# Remark on the recommended thinnest slab

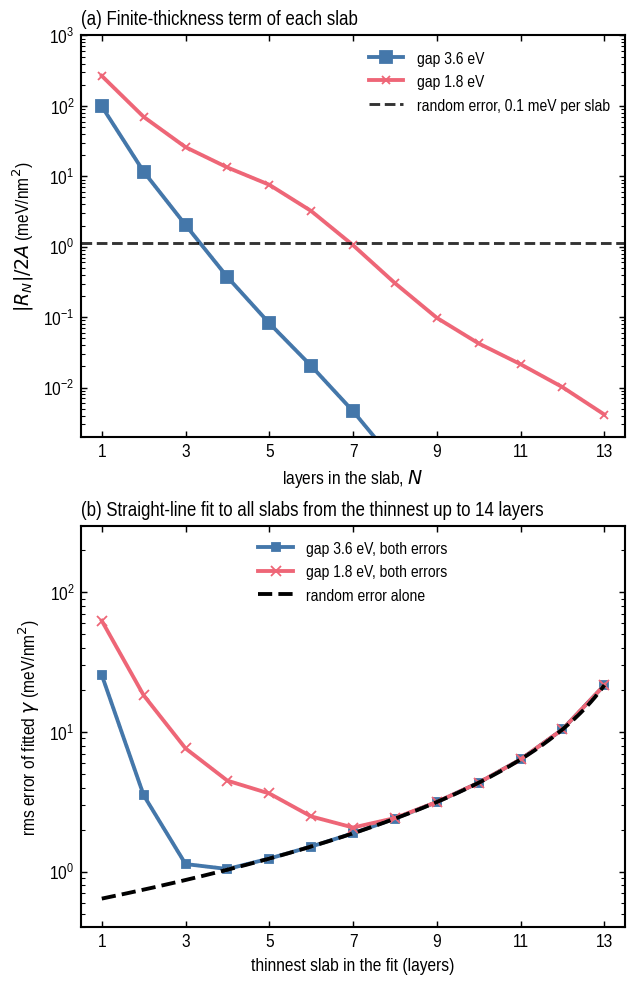

The authors extract the surface energy $\gamma$ as the intercept of a straight line through slab energies, using a one-orbital model crystal with non-interacting electrons. For the 1.8 eV gap they recommend the starting thickness at the minimum of the salmon curve in (b), whatever the random error. The figure supports this choice only for 0.1 meV of random error per slab and a thickest slab of 14 layers.

At that minimum, the salmon curve reads about 2.1 meV/nm² and the dashed one 1.9. The two kinds of error add in squares, so the finite-thickness part is $\sqrt{2.1^2-1.9^2}\approx0.9$ meV/nm². Slab energies ten times more precise would shrink only the 1.9, leaving a total still near 0.9.

Starting two layers later, the random part would drop from about 3.2 to 0.32. The better start may therefore shift to the right, as lowering the dashed line in (a) tenfold also suggests. But the curves in (b) have merged there, hiding the finite-thickness part, and (a) shows $R_N$, the finite-thickness energy, without its sign.

Please plot the finite-thickness error of the fitted $\gamma$ separately, and repeat (b) for several random errors and maximum thicknesses.